# The Kohn sum rule for a Coulomb lattice

For point ions on a Bravais lattice in a rigid neutralising background, the three squared phonon frequencies at a wavevector $\mathbf q$ add up to the squared ion plasma frequency:

$$\sum_{j=1}^{3}\omega_j^2(\mathbf q)=\Omega_p^2,\qquad \Omega_p^2\equiv\frac{nZ^2e^2}{\varepsilon_0M}. \tag{1}$$

Here $n$ is the number density of the ions, $Ze$ their charge and $M$ their mass. We use SI units and write $\kappa=Z^2e^2/4\pi\varepsilon_0$, so that $\Omega_p^2=4\pi n\kappa/M$. In Gaussian units $\kappa=Z^2e^2$ and $\Omega_p^2=4\pi nZ^2e^2/M$.

## Premises

1. Identical classical point ions occupy the sites $\mathbf R$ of an infinite three-dimensional Bravais lattice. The reciprocal lattice vectors are $\mathbf G$.
2. The background has the uniform charge density $-nZe$ and neither moves nor polarises. Its first-order density response is therefore zero, and the electrostatic Ewald term is the whole dynamical matrix.
3. The charges interact through the instantaneous Coulomb force. There is no magnetic field.
4. Forces are kept to first order in the displacements $\mathbf u(\mathbf R)$, which is the harmonic approximation.
5. The electrostatic potential of the undisplaced crystal has the periodicity of the lattice. The potential induced by a displacement wave is $e^{i\mathbf q\cdot\mathbf r}$ times a periodic function, where $\mathbf q$ is real and is not a reciprocal lattice vector. In particular $\mathbf q\neq0$.

Greek subscripts label Cartesian components. On a scalar function they denote derivatives, as in $f_{\alpha\beta}=\partial_\alpha\partial_\beta f$.

## Step 1: The dynamical matrix

Let $V(\mathbf r)$ be the potential energy of the ion belonging to the origin when it is placed at $\mathbf r$, in the field of the background and of all other ions on their sites. Every site of a Bravais lattice is a centre of inversion, so $V$ is even and $\nabla V(0)=0$. The lattice is thus an equilibrium configuration.

The ion at the origin and the ion at $\mathbf R$ have the energy $\kappa/|\mathbf R+\mathbf u(\mathbf R)-\mathbf u(0)|$. Its second-order term is

$$\frac{\kappa}{2}\sum_{\alpha\beta}T_{\alpha\beta}(\mathbf R)\,[u_\alpha(\mathbf R)-u_\alpha(0)]\,[u_\beta(\mathbf R)-u_\beta(0)],$$

where

$$T_{\alpha\beta}(\mathbf r)=\partial_\alpha\partial_\beta\frac1r=\frac{3r_\alpha r_\beta-r^2\delta_{\alpha\beta}}{r^5}.$$

The force on the ion at the origin is minus the gradient of the energy with respect to $\mathbf u(0)$. The terms proportional to $\mathbf u(0)$, together with the background force, make up the curvature of $V$. Hence

$$M\ddot u_\alpha(0)=-\sum_\beta V_{\alpha\beta}(0)\,u_\beta(0)+\kappa\sum_{\mathbf R\ne0}\sum_\beta T_{\alpha\beta}(\mathbf R)\,u_\beta(\mathbf R).$$

Insert the wave $\mathbf u(\mathbf R)=\boldsymbol\epsilon\,e^{i(\mathbf q\cdot\mathbf R-\omega t)}$. By translation symmetry every site gives the same equation, $D(\mathbf q)\boldsymbol\epsilon=\omega^2\boldsymbol\epsilon$, with

$$D_{\alpha\beta}(\mathbf q)=\frac1M\Big[V_{\alpha\beta}(0)-\kappa\sum_{\mathbf R\neq0}T_{\alpha\beta}(\mathbf R)\,e^{i\mathbf q\cdot\mathbf R}\Big]. \tag{2}$$

The three eigenvalues of $D$ are the $\omega_j^2$, so their sum is $\operatorname{tr}D$.

## Step 2: What Poisson's equation says about the trace

The trace of a matrix of second derivatives is a Laplacian. For each $\mathbf R\ne0$, $\operatorname{tr}T(\mathbf R)=\nabla^2(1/r)=0$, so each term of (2) that depends on $\mathbf q$ is traceless.

Among the sources of $V$, the one present at the origin is the background. Poisson's equation there gives

$$\nabla^2V(0)=-Ze\,\frac{-nZe}{\varepsilon_0}=M\Omega_p^2 .$$

Taking the trace of (2) term by term thus yields (1). However, $T$ falls off as $R^{-3}$, so the lattice sum does not converge absolutely. Steps 3 and 4 give it a definite value through premise 5 and take the trace of absolutely convergent sums.

## Step 3: The Ewald form

For any $\eta>0$, split the Coulomb potential as

$$\frac1r=f(r)+g(r),\qquad f=\frac{\operatorname{erfc}(\eta r)}{r},\qquad g=\frac{\operatorname{erf}(\eta r)}{r}.$$

For a radial function, $\nabla^2g=r^{-1}\,d^2(rg)/dr^2$. This gives

$$\nabla^2g=-4\pi w,\qquad \nabla^2f=4\pi w\quad(r\ne0),\qquad w(r)=\frac{\eta^3}{\pi^{3/2}}\,e^{-\eta^2r^2}. \tag{3}$$

So $g$ is the potential of a normalised Gaussian charge $w$, whose Fourier transform is $e^{-k^2/4\eta^2}$.

**Short-range part.** Define $C=-f'/r$. Equation (3) then reads $f''=4\pi w+2C$, and

$$f_{\alpha\beta}=(3C+4\pi w)\frac{r_\alpha r_\beta}{r^2}-C\,\delta_{\alpha\beta},\qquad C=\frac{\operatorname{erfc}(\eta r)}{r^3}+\frac{2\eta}{\sqrt\pi}\,\frac{e^{-\eta^2r^2}}{r^2}. \tag{4}$$

These functions have Gaussian decay, so their lattice sums converge absolutely.

**Long-range part.** With $\mathbf k=\mathbf q+\mathbf G$, the Poisson summation formula applied to the Gaussian gives

$$\sum_{\mathbf R}w(\mathbf r-\mathbf R)\,e^{i\mathbf q\cdot\mathbf R}=n\sum_{\mathbf G}e^{-k^2/4\eta^2}e^{i\mathbf k\cdot\mathbf r}. \tag{5}$$

By premise 5 the potential of this density contains the same plane waves, and no $\mathbf k$ vanishes. Poisson's equation then fixes each coefficient:

$$\sum_{\mathbf R}g(\mathbf r-\mathbf R)\,e^{i\mathbf q\cdot\mathbf R}=4\pi n\sum_{\mathbf G}\frac{e^{-k^2/4\eta^2}}{k^2}\,e^{i\mathbf k\cdot\mathbf r}.$$

Differentiate twice at $\mathbf r=0$, which brings down $-k_\alpha k_\beta$. Remove the term $\mathbf R=0$ and add the short-range part, in which the sines cancel between $\mathbf R$ and $-\mathbf R$. The result is

$$\sum_{\mathbf R\ne0}T_{\alpha\beta}\,e^{i\mathbf q\cdot\mathbf R}=\sum_{\mathbf R\ne0}f_{\alpha\beta}(\mathbf R)\cos(\mathbf q\cdot\mathbf R)-4\pi n\sum_{\mathbf G}F_{\alpha\beta}(\mathbf q+\mathbf G)-g_{\alpha\beta}(0),$$

where

$$F_{\alpha\beta}(\mathbf k)=\frac{k_\alpha k_\beta}{k^2}\,e^{-k^2/4\eta^2}.$$

**On-site term.** For the undisplaced crystal use (5) at $\mathbf q=0$. Its $\mathbf G=0$ component is the uniform density $n$, which the background cancels. The same operations give

$$\frac{V_{\alpha\beta}(0)}{\kappa}=\sum_{\mathbf R\ne0}f_{\alpha\beta}(\mathbf R)-4\pi n\sum_{\mathbf G\ne0}F_{\alpha\beta}(\mathbf G)-g_{\alpha\beta}(0).$$

When both expressions are inserted in (2), $g_{\alpha\beta}(0)$ drops out. Dividing by $\Omega_p^2=4\pi n\kappa/M$ leaves

$$\frac{D_{\alpha\beta}(\mathbf q)}{\Omega_p^2}=\sum_{\mathbf G}F_{\alpha\beta}(\mathbf q+\mathbf G)-\sum_{\mathbf G\ne0}F_{\alpha\beta}(\mathbf G)+\frac{1}{4\pi n}\sum_{\mathbf R\ne0}f_{\alpha\beta}(\mathbf R)\,[1-\cos(\mathbf q\cdot\mathbf R)]. \tag{6}$$

This matrix is real and symmetric, so the $\omega_j^2$ are real. It is independent of $\eta$, because $f+g$ is.

## Step 4: The sum rule

Define

$$A(\mathbf q)=\sum_{\mathbf G}e^{-|\mathbf q+\mathbf G|^2/4\eta^2}=\frac1n\sum_{\mathbf R}w(R)\cos(\mathbf q\cdot\mathbf R),$$

where the second form is (5) at $\mathbf r=0$. Since $\operatorname{tr}F(\mathbf k)=e^{-k^2/4\eta^2}$, the first sum in (6) has the trace $A(\mathbf q)$. The second lacks $\mathbf G=0$ and has the trace $A(0)-1$.

In the third sum, (3) replaces the trace of $f_{\alpha\beta}$ by $4\pi w$. The term $\mathbf R=0$ may then be included, because $1-\cos(\mathbf q\cdot\mathbf R)$ vanishes there. With its prefactor, this sum contributes $A(0)-A(\mathbf q)$. Altogether,

$$\frac{\operatorname{tr}D(\mathbf q)}{\Omega_p^2}=A(\mathbf q)-[A(0)-1]+[A(0)-A(\mathbf q)]=1 .$$

This proves (1) for every Bravais lattice and every $\mathbf q$ allowed by premise 5. The surviving 1 comes from the Fourier component that the background cancelled.

The proof makes no assumption about the signs of the eigenvalues. If the lattice is stable at $\mathbf q$, meaning that all three $\omega_j^2\ge0$, then (1) also bounds each frequency: $\omega_j\le\Omega_p$.

## Step 5: Long wavelengths

Separate from (6) the term $\mathbf G=0$ of the first sum, which is $F_{\alpha\beta}(\mathbf q)=\hat q_\alpha\hat q_\beta+O(q^2)$ with $\hat{\mathbf q}=\mathbf q/q$. The remainder is smooth near $\mathbf q=0$ and vanishes there. It is also even in $\mathbf q$, because $\mathbf G$ and $-\mathbf G$ both occur. It is therefore $O(q^2)$, and

$$D_{\alpha\beta}(\mathbf q)=\Omega_p^2\,\hat q_\alpha\hat q_\beta+O(q^2).$$

The projector $\hat q_\alpha\hat q_\beta$ has the eigenvalue 1 along $\hat{\mathbf q}$ and the eigenvalue 0 twice across it. By Weyl's inequality, a symmetric perturbation shifts each eigenvalue by at most its norm. The longitudinal and transverse modes thus obey

$$\omega_L^2=\Omega_p^2+O(q^2),\qquad \omega_{T1}^2,\ \omega_{T2}^2=O(q^2). \tag{7}$$

As $q\to0$ the longitudinal mode takes the whole sum. The limiting matrix depends on the direction of approach, so $D$ has no unique limit at $\mathbf q=0$, although its trace has.

## Step 6: Wavevectors with cubic symmetry

A point-group operation $Q$ of the lattice permutes the $\mathbf R$ and the $\mathbf G$, so (6) gives $D(Q\mathbf q)=QD(\mathbf q)Q^{\mathsf T}$. Equation (6) is also periodic in the reciprocal lattice. Hence, if $Q\mathbf q-\mathbf q$ is a reciprocal lattice vector,

$$D(\mathbf q)=QD(\mathbf q)Q^{\mathsf T}.$$

Suppose that this holds for three rotations of a cubic lattice:

- The half-turn about $x$ reverses the signs of $D_{xy}$ and $D_{xz}$, so both vanish.
- The half-turn about $y$ likewise makes $D_{yz}$ vanish.
- The threefold rotation $(x,y,z)\to(z,x,y)$ permutes the diagonal elements, so they are equal.

Then $D$ is a multiple of the unit matrix, and (1) fixes the multiple:

$$\omega_1^2=\omega_2^2=\omega_3^2=\frac{\Omega_p^2}{3}. \tag{8}$$

For the body-centred cubic (bcc) lattice with cube edge $a$, measure wavevectors in units of $2\pi/a$. The $\mathbf G$ are then the integer triples with an even sum.

At $H=(1,0,0)$ the three rotations shift $\mathbf q$ by $(0,0,0)$, $(-2,0,0)$ and $(-1,1,0)$. At $P=(\tfrac12,\tfrac12,\tfrac12)$ they shift it by $(0,-1,-1)$, $(-1,0,-1)$ and $(0,0,0)$. All these are reciprocal lattice vectors, so (8) holds at both points. At $N=(\tfrac12,\tfrac12,0)$ the threefold rotation gives the shift $(-\tfrac12,0,\tfrac12)$, and the condition is not met.

## Numerical illustration: laser-cooled Be⁺ ions in a trap

Take ions with $Z=1$ and a mass of 9.012 amu. Model the trap as a static isotropic well $\tfrac12M\omega_0^2r^2$ without a magnetic field, with an assumed frequency $\omega_0/2\pi$ of 500 kHz. Assume that the cooled ions form a bcc crystal, and treat its interior as the infinite lattice of the premises. The numbers below belong to this model.

By Gauss's law, an ion inside a uniform sphere of charge density $-nZe$ has the potential energy $nZ^2e^2r^2/6\varepsilon_0$ plus a constant. The well therefore acts as a rigid background, and it neutralises the ions when

$$n=\frac{3\varepsilon_0M\omega_0^2}{Z^2e^2},\qquad\text{that is,}\qquad\Omega_p^2=3\omega_0^2 .$$

The density is 1.53 × 10⁸ cm⁻³, the cube edge $a=(2/n)^{1/3}$ is 23.6 μm, and $\Omega_p/2\pi$ is 866 kHz.

The table lists the eigenvalues of (6) in ascending order, evaluated with (4) and $\eta=2/a$. The sums run over integer coefficients from $-2$ to $2$ of the primitive vectors $\tfrac a2(-1,1,1)$, $\tfrac a2(1,-1,1)$, $\tfrac a2(1,1,-1)$ and of their reciprocal vectors.

| $\mathbf q$ in units of $2\pi/a$ | $\omega_1^2/\Omega_p^2$ | $\omega_2^2/\Omega_p^2$ | $\omega_3^2/\Omega_p^2$ | Sum |
|---|---|---|---|---|
| (0.05, 0.05, 0) | 0.00039 | 0.00289 | 0.99672 | 1.00000 |
| $N$ | 0.01726 | 0.12032 | 0.86241 | 1.00000 |
| (0.1, 0.3, 0.6) | 0.07352 | 0.20991 | 0.71657 | 1.00000 |
| $P$ | 0.33333 | 0.33333 | 0.33333 | 1.00000 |
| $H$ | 0.33333 | 0.33333 | 0.33333 | 1.00000 |

In the first row the longitudinal mode carries 99.7 % of the sum, in line with (7). At $N$ the frequencies $\omega_j/2\pi$ are 114 kHz, 300 kHz and 804 kHz, and their squares add up to $(\Omega_p/2\pi)^2$. At $H$ and $P$, equation (8) combines with $\Omega_p^2=3\omega_0^2$ to give $\omega_j=\omega_0$: all three modes oscillate at 500 kHz, the frequency of a single ion in the same well.

The squared frequencies $\omega_j^2/\Omega_p^2$ of the bcc lattice are plotted along $\mathbf q=(\xi,\xi,\xi)$, from the leading terms of (6) with $\eta=2/a$. The longitudinal mode takes the whole sum as $\xi\to0$; elsewhere it shares it with the two degenerate transverse modes, and the total stays at 1. The branches meet at $1/3$ at $P$ and again at $\xi=1$, which differs from $H$ by a reciprocal lattice vector.

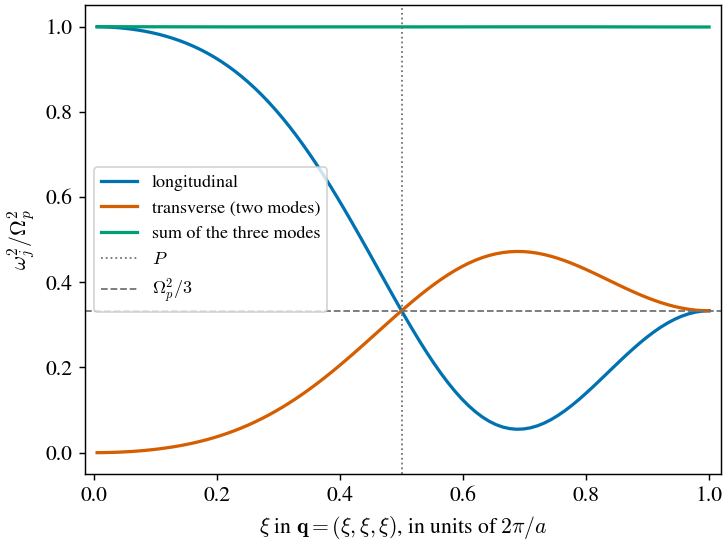

